\section*{Loss of growth per cycle by second-order dehydroxylation during the purge}

\subsection*{Problem}

A titania film is grown by atomic layer deposition from $\mathrm{TiCl_4}$ and water. During the purge that follows the water pulse, surface hydroxyl groups recombine in pairs and release water, so that fewer of them remain for the next $\mathrm{TiCl_4}$ pulse. From the premises below:
(a) derive the rate law of the hydroxyl density;
(b) integrate it;
(c) find the titanium uptake and its loss after a purge of duration $t$;
(d) convert the uptake into growth per cycle;
(e) find how steric crowding of the chlorine ligands changes the result;
(f) find the dependence on temperature;
(g) evaluate the loss for a model surface at 250\,$^\circ$C.

\subsection*{Premises and conventions}

One cycle consists of a water pulse, a purge of duration $t$, a $\mathrm{TiCl_4}$ pulse and a second purge, all at one temperature $T$. The surface is flat and uniform. Surface densities are numbers per unit area, and an asterisk marks a surface species. The hydroxyl density is $c$, and the uptake $N$ is the number of titanium atoms bound per unit area in one cycle.

\begin{description}
\item[P1. Starting state.] The water pulse replaces every chlorine ligand by a hydroxyl group. It also opens or closes oxygen bridges until the hydroxyl density has a value $c_0>0$, the same in every cycle. The purge begins at $t=0$ with this density.

\item[P2. Recombination.] Hydroxyl groups occupy equivalent sites of density $\sigma$, each with $z$ nearest neighbours. They are kept randomly mixed, so that the occupations of different sites are independent. A pair on neighbouring sites reacts according to
\begin{equation}
2\,\mathrm{OH^*}\longrightarrow \mathrm{O^*}+\mathrm{H_2O(g)}
\label{eq:recomb}
\end{equation}
with a probability per unit time $\nu=\nu_0\exp(-E/k_{\mathrm B}T)$ that does not depend on coverage. Here $\mathrm{O^*}$ is a bridging oxygen atom, $E$ an activation energy and $k_{\mathrm B}$ the Boltzmann constant. Outside the water pulse no water adsorbs.

\item[P3. Ligand exchange.] $\mathrm{TiCl_4}$ binds by the reaction
\begin{equation}
n\,\mathrm{OH^*}+\mathrm{TiCl_4(g)}\longrightarrow
\mathrm{O}_n\mathrm{TiCl}_{4-n}^{*}+n\,\mathrm{HCl(g)},
\label{eq:exchange}
\end{equation}
where the mean number $n$ of hydroxyl groups used per molecule is fixed, with $1\le n<4$. The binding rate per unit area is $\kappa$ times the current hydroxyl density, with $\kappa$ constant during the pulse, and the pulse lasts until saturation. Bridging oxygen does not bind $\mathrm{TiCl_4}$, the HCl leaves without reacting, and bound titanium stays on the surface.

\item[P4. Steric limit.] The surface holds at most $L$ chlorine ligands per unit area. Reaction~\eqref{eq:exchange} is unhindered below this density and stops when it is reached.

\item[P5. Film.] The film contains $\rho$ titanium atoms per unit volume, whatever the purge time.
\end{description}

The quantities $c_0$, $\sigma$, $z$, $\nu_0$, $E$, $n$, $\kappa$, $L$ and $\rho$ are assumed parameters of the model. In parts (c), (d) and (f) the steric limit is taken not to intervene; part (e) gives the condition for this.

\subsection*{(a) The rate law}

Each site has $z$ neighbours and each neighbour pair belongs to two sites, so a unit area contains $z\sigma/2$ pairs of neighbouring sites. A site carries a hydroxyl group with probability $c/\sigma$. By the independence stated in P2, both sites of a pair are occupied with probability $(c/\sigma)^2$. The number of recombination events per unit area and time is therefore
\begin{equation}
r=\nu\,\frac{z\sigma}{2}\left(\frac{c}{\sigma}\right)^{2}
=\frac{z\nu}{2\sigma}\,c^2 .
\label{eq:events}
\end{equation}
Each event removes two hydroxyl groups, and none are formed during the purge because no water adsorbs. Hence $dc/dt=-2r$, or
\begin{equation}
\frac{dc}{dt}=-kc^2,\qquad
k=\frac{z\nu_0}{\sigma}\exp\!\left(-\frac{E}{k_{\mathrm B}T}\right).
\label{eq:rate}
\end{equation}
The constant $k$ has the dimension of area per time. By this definition it counts hydroxyl groups lost; water molecules are released at half that rate, $r=kc^2/2$.

\subsection*{(b) The hydroxyl density during the purge}

As long as $c>0$, Eq.~\eqref{eq:rate} may be divided by $-c^2$. Since $T$ is fixed, $k$ is constant, and integration from the start of the purge gives
\begin{equation}
-\int_{c_0}^{c(t)}\frac{dc'}{c'^{\,2}}
=\frac{1}{c(t)}-\frac{1}{c_0}=kt .
\label{eq:reciprocal}
\end{equation}
The reciprocal $1/c$ is finite and positive at every finite $t\ge0$. Thus $c$ does not reach zero, and the division is justified throughout the purge. Solving for $c$,
\begin{equation}
c(t)=\frac{c_0}{1+kc_0t}=\frac{c_0}{1+x},\qquad
x=\frac{t}{\tau},\qquad \tau=\frac{1}{kc_0}.
\label{eq:density}
\end{equation}
At $t=\tau$ half of the initial hydroxyl groups remain. The density $c_0/2^m$ is reached at $t=(2^m-1)\tau$, so each successive halving takes twice as long as the one before it.

The number of water molecules released per unit area follows by integrating the event rate:
\begin{equation}
W(t)=\int_0^t\frac{k\,c_0^2\,dt'}{2(1+kc_0t')^2}
=\frac{c_0}{2}\,\frac{kc_0t}{1+kc_0t}
=\frac{c_0-c(t)}{2}.
\label{eq:water}
\end{equation}
The last form is the hydrogen balance of reaction~\eqref{eq:recomb}: one water molecule leaves for every two hydroxyl groups lost.

\subsection*{(c) The uptake and its loss}

Let $u$ be the time since the start of the $\mathrm{TiCl_4}$ pulse, $y(u)$ the hydroxyl density and $N_u$ the titanium density bound so far. The initial values are $y(0)=c(t)$ and $N_u=0$. By P2 and P3, ligand exchange and recombination compete for the same groups:
\begin{equation}
\frac{dN_u}{du}=\kappa y,\qquad
\frac{dy}{du}=-n\kappa y-ky^2 .
\label{eq:pulse}
\end{equation}
The second equation implies $y\le c(t)\,e^{-n\kappa u}$. The hydroxyl density therefore tends to zero, and the binding rate with it: the pulse is self-limiting. Because $y$ falls monotonically, it can serve as the integration variable. Dividing the first equation by the second gives $dN_u/dy=-\kappa/(n\kappa+ky)$, so the uptake at saturation is
\begin{equation}
N=\int_0^{c(t)}\frac{\kappa\,dy}{n\kappa+ky}
=\frac{c(t)}{n}\,\frac{\ln(1+\epsilon)}{\epsilon},\qquad
\epsilon=\frac{k\,c(t)}{n\kappa}.
\label{eq:competition}
\end{equation}
Integrating the inequalities $1-v\le 1/(1+v)\le1$ over $v$ from $0$ to $\epsilon$, and dividing by $\epsilon$, gives
\begin{equation}
1-\frac{\epsilon}{2}\le\frac{\ln(1+\epsilon)}{\epsilon}\le1 .
\label{eq:bound}
\end{equation}
Recombination during the pulse thus lowers the uptake below $c(t)/n$ by a fraction of at most $\epsilon_0/2$, where $\epsilon_0=kc_0/(n\kappa)$ is the largest value of $\epsilon$. From here on we take the fast-pulse limit $\epsilon_0\to0$, in which every hydroxyl group that survives the purge is consumed by ligand exchange. The uptake is then site-limited:
\begin{equation}
N(t)=\frac{c(t)}{n}=\frac{N_0}{1+kc_0t},\qquad N_0=\frac{c_0}{n}.
\label{eq:uptake}
\end{equation}
No hydroxyl groups remain after this pulse, so reaction~\eqref{eq:recomb} cannot proceed in the second purge, and the duration of that purge does not enter the result.

The loss is defined relative to a purge of zero length, $\Delta N=N_0-N(t)$. Putting the two terms over a common denominator gives the required result:
\begin{equation}
\boxed{\;\Delta N(t)=\frac{c_0}{n}\left(1-\frac{1}{1+kc_0t}\right)
=\frac{c_0}{n}\,\frac{kc_0t}{1+kc_0t}\;}
\label{eq:loss}
\end{equation}
Comparison with Eq.~\eqref{eq:water} shows that $\Delta N=2W/n$. Each water molecule released in the purge costs $2/n$ titanium atoms in the following pulse.

The fractional loss is
\begin{equation}
f=\frac{\Delta N}{N_0}=\frac{x}{1+x},\qquad
\frac{df}{dx}=\frac{1}{(1+x)^2}.
\label{eq:fraction}
\end{equation}
It does not depend on $n$. Its slope is positive and decreasing, so a longer purge loses more, while each added interval costs less than the preceding interval of the same length.

To read off the short-purge and long-purge limits, rewrite Eqs.~\eqref{eq:loss} and~\eqref{eq:uptake} as
\begin{equation}
\Delta N=\frac{kc_0^2t}{n}\,\frac{1}{1+x},\qquad
N=\frac{1}{nkt}\,\frac{x}{1+x}.
\label{eq:limits}
\end{equation}
For $x\to0$ the loss approaches $kc_0^2t/n$, linear in the purge time and quadratic in the initial density. At finite $x$ this linear estimate exceeds the loss by the factor $1+x$. For $x\to\infty$ the uptake approaches $1/(nkt)$ from below, an expression in which $c_0$ no longer appears. At a given purge time, no increase of the initial hydroxyl density can raise the uptake above this bound.

If the fractional loss is not to exceed a value $f_*$ with $0<f_*<1$, Eq.~\eqref{eq:fraction} requires $x(1-f_*)\le f_*$, that is,
\begin{equation}
t\le t_*=\tau\,\frac{f_*}{1-f_*}.
\label{eq:budget}
\end{equation}

\subsection*{(d) Growth per cycle}

First we establish the composition of the deposit. The $\mathrm{TiCl_4}$ pulse leaves $(4-n)N$ chlorine ligands per unit area. The next water pulse removes them by
\begin{equation}
\mathrm{Cl^*}+\mathrm{H_2O(g)}\longrightarrow\mathrm{OH^*}+\mathrm{HCl(g)},
\label{eq:hydrolysis}
\end{equation}
which uses $(4-n)N$ water molecules and makes as many hydroxyl groups. To restore the density $c_0$, as P1 demands, a further $[c_0-(4-n)N]/2$ water molecules must open oxygen bridges by the reverse of reaction~\eqref{eq:recomb}; a negative value means that bridges close and water is released. The purge gives back $W=(c_0-nN)/2$ molecules, by Eqs.~\eqref{eq:water} and~\eqref{eq:uptake}. The net water consumption in one cycle is
\begin{equation}
(4-n)N+\frac{c_0-(4-n)N}{2}-\frac{c_0-nN}{2}=2N .
\label{eq:balance}
\end{equation}
The two pulses together release $nN+(4-n)N=4N$ molecules of HCl. For every $n$ and every purge time the cycle therefore sums to
\begin{equation}
\mathrm{TiCl_4}+2\,\mathrm{H_2O}\longrightarrow\mathrm{TiO_2}+4\,\mathrm{HCl}.
\label{eq:overall}
\end{equation}
The purge changes the amount deposited and leaves its composition unchanged.

By P5, the $N$ formula units added per unit area occupy a thickness $N/\rho$. The growth per cycle $g$ and its loss $\Delta g=g_0-g$ are
\begin{equation}
g(t)=\frac{g_0}{1+kc_0t},\qquad
\Delta g=\frac{\Delta N}{\rho}=g_0f,\qquad
g_0=\frac{c_0}{n\rho}.
\label{eq:gpc}
\end{equation}
Since every cycle starts from the same state, a film of given thickness needs $1+x$ times as many cycles as it would without the loss, apart from rounding to a whole number.

Taking the reciprocal gives a straight line in the purge time:
\begin{equation}
\frac{1}{g(t)}=\frac{n\rho}{c_0}+n\rho k\,t .
\label{eq:line}
\end{equation}
The ratio of its intercept to its slope is $\tau$. Equivalently, the product $g(t)(\tau+t)=g_0\tau$ is constant, so the values $g_1$ and $g_2$ at two different purge times $t_1$ and $t_2$ determine
\begin{equation}
\tau=\frac{g_2t_2-g_1t_1}{g_1-g_2}.
\label{eq:twopoint}
\end{equation}
With $\rho$ known, the line fixes $c_0/n$ and $nk$. It cannot fix the three parameters separately, because replacing $(n,c_0,k)$ by $(\lambda n,\lambda c_0,k/\lambda)$ leaves both coefficients of Eq.~\eqref{eq:line} unchanged.

\subsection*{(e) The steric limit}

Each bound titanium atom keeps $4-n$ chlorine ligands, so P4 requires $(4-n)N\le L$. The pulse ends either when the hydroxyl groups are used up or when this bound is reached, whichever comes first:
\begin{equation}
N(t)=\min\!\left[\frac{c(t)}{n},\,\frac{L}{4-n}\right]
=\frac{\min[c(t),\,c_{\mathrm{st}}]}{n},\qquad
c_{\mathrm{st}}=\frac{nL}{4-n}.
\label{eq:steric}
\end{equation}
If $c_0\le c_{\mathrm{st}}$, then $c(t)\le c_{\mathrm{st}}$ for all $t$, because $c$ decreases. Equation~\eqref{eq:loss} thus holds for all purge times under P1 to P4, the fast-pulse limit and the condition $c_0\le c_{\mathrm{st}}$.

If $c_0>c_{\mathrm{st}}$, the surface starts with more hydroxyl groups than the pulse can use. The uptake stays at $c_{\mathrm{st}}/n$ until the surplus is gone, which by Eq.~\eqref{eq:reciprocal} takes the time
\begin{equation}
t_{\mathrm{st}}=\frac{1}{k}\left(\frac{1}{c_{\mathrm{st}}}-\frac{1}{c_0}\right).
\label{eq:plateau}
\end{equation}
Eliminating $1/c_0$ between Eqs.~\eqref{eq:reciprocal} and~\eqref{eq:plateau} gives $1/c(t)=1/c_{\mathrm{st}}+k(t-t_{\mathrm{st}})$. The loss relative to a purge of zero length is therefore zero for $t\le t_{\mathrm{st}}$, and afterwards
\begin{equation}
\Delta N=\frac{c_{\mathrm{st}}-c(t)}{n}
=\frac{c_{\mathrm{st}}}{n}\,
\frac{kc_{\mathrm{st}}(t-t_{\mathrm{st}})}{1+kc_{\mathrm{st}}(t-t_{\mathrm{st}})}.
\label{eq:delayed}
\end{equation}
This is Eq.~\eqref{eq:loss} with $c_0$ replaced by $c_{\mathrm{st}}$ and with time counted from the end of the plateau.

\subsection*{(f) Dependence on temperature}

As an additional premise, let $c_0$, $\sigma$, $z$, $\nu_0$, $E$, $n$ and $\rho$ be independent of temperature, with $E>0$. Then $x=kc_0t$ depends on $T$ through $k$ alone, and Eq.~\eqref{eq:rate} gives $\partial x/\partial T=xE/(k_{\mathrm B}T^2)$ at fixed $t$. Differentiating $\ln g=\ln g_0-\ln(1+x)$ yields
\begin{equation}
\left(\frac{\partial\ln g}{\partial T}\right)_{t}
=-\frac{1}{1+x}\,\frac{\partial x}{\partial T}
=-f\,\frac{E}{k_{\mathrm B}T^2}.
\label{eq:temperature}
\end{equation}
At a fixed nonzero purge time the growth per cycle falls with rising temperature, and its relative sensitivity is proportional to the fraction already lost. The longest permitted purge, Eq.~\eqref{eq:budget}, is proportional to $1/k$ and so shortens as $\exp(E/k_{\mathrm B}T)$.

\subsection*{(g) Numerical illustration}

Consider a model titania dielectric layer grown from $\mathrm{TiCl_4}$ and water at 250\,$^\circ$C, that is, $T=523.15$~K. The following values are assumed, and all results below belong to this model:
\begin{itemize}
\item sites of density $\sigma=10\ \mathrm{nm^{-2}}$ with $z=4$ neighbours, and an initial hydroxyl density $c_0=4\ \mathrm{nm^{-2}}$;
\item recombination with $\nu_0=10\ \mathrm{ps^{-1}}$ and $E=1.5$~eV;
\item ligand exchange with $n=2$ and $\kappa=10\ \mathrm{s^{-1}}$, and a steric limit $L=6\ \mathrm{nm^{-2}}$;
\item a film of mass density $\rho_m=4\ \mathrm{g\,cm^{-3}}$.
\end{itemize}
With the atomic masses $m_{\mathrm{Ti}}=47.867$~amu and $m_{\mathrm O}=15.999$~amu, the titanium density is $\rho=\rho_m/(m_{\mathrm{Ti}}+2m_{\mathrm O})=30.2\ \mathrm{nm^{-3}}$.

\emph{Rate constant.} The reduced barrier is $E/k_{\mathrm B}T=33.27$, so that $\nu=0.0355\ \mathrm{s^{-1}}$. Equations~\eqref{eq:rate} and~\eqref{eq:density} give
\begin{equation}
k=0.0142\ \mathrm{nm^2\,s^{-1}},\qquad
\tau=17.6\ \mathrm{s}.
\end{equation}

\emph{Conditions.} Equation~\eqref{eq:steric} gives $c_{\mathrm{st}}=6\ \mathrm{nm^{-2}}$. This exceeds $c_0$, so the uptake is site-limited at every purge time. By Eq.~\eqref{eq:bound}, recombination during the pulse lowers the uptake by at most $\epsilon_0/2=0.14\,\%$ of its fast-pulse value.

\emph{Uptake and growth.} Without a purge the uptake is $N_0=2\ \mathrm{nm^{-2}}$ and the growth per cycle is $g_0=0.663$~\AA. Equations~\eqref{eq:density}, \eqref{eq:loss}, \eqref{eq:fraction} and~\eqref{eq:gpc} give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (s) & $x$ & $c$ ($\mathrm{nm^{-2}}$) & $\Delta N$ ($\mathrm{nm^{-2}}$) & $f$ (\%) & $g$ (\AA) \\
\hline
1 & 0.0567 & 3.79 & 0.107 & 5.37 & 0.627 \\
5 & 0.284 & 3.12 & 0.442 & 22.1 & 0.517 \\
10 & 0.567 & 2.55 & 0.724 & 36.2 & 0.423 \\
60 & 3.40 & 0.908 & 1.55 & 77.3 & 0.151 \\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:budget}, a loss of no more than 10\,\% requires a purge no longer than $t_*=1.96$~s. A purge of 10~s releases $W=0.724$ water molecules per $\mathrm{nm^2}$, and at this purge time Eq.~\eqref{eq:temperature} gives a fall in growth per cycle of 2.3\,\% per kelvin. The loss caused by this purge is
\begin{equation}
\Delta N=0.724\ \mathrm{nm^{-2}},\qquad
\Delta g=0.240\ \text{\AA\ per cycle},
\end{equation}
which is 36.2\,\% of the growth per cycle without a purge.

The purge time $t$ runs along the logarithmic axis of the figure, which shows the fractional loss $f$ of Eq.~\eqref{eq:fraction} at 225, 250 and 275\,$^\circ$C, with the other assumed parameters held at the values above. At 250\,$^\circ$C the loss crosses $f_*=10\,\%$ at $t_*=1.96$~s and reaches one half at $\tau=17.6$~s. Because $f$ depends on $t/\tau$ alone, a higher temperature shifts the curve to shorter times without changing its shape.

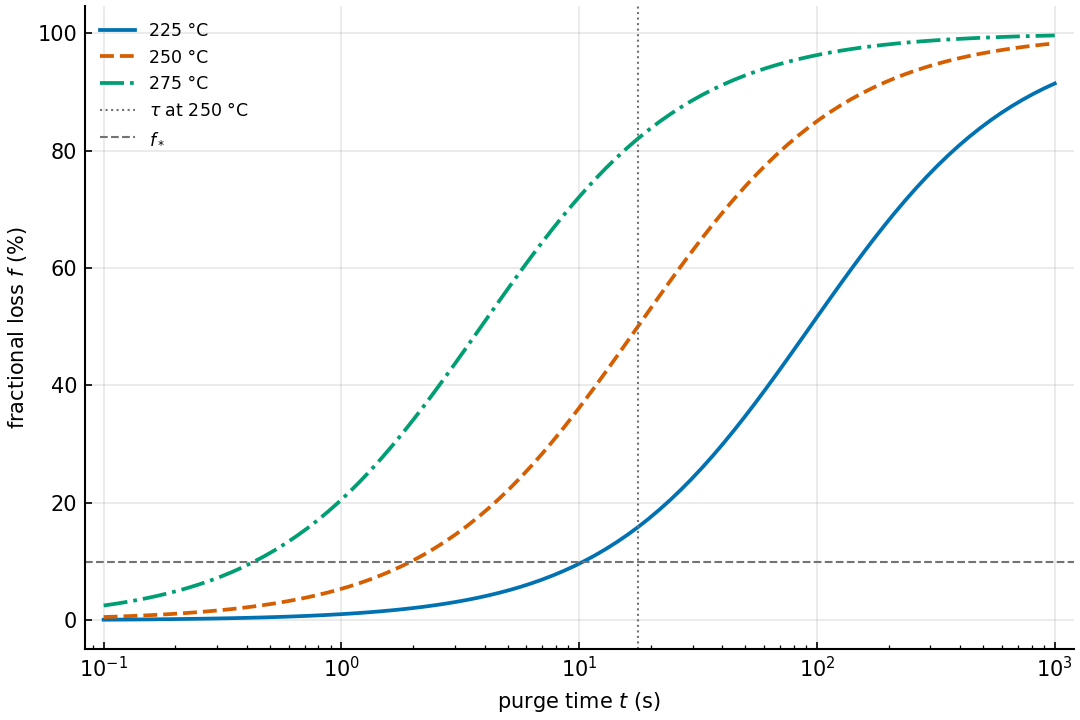

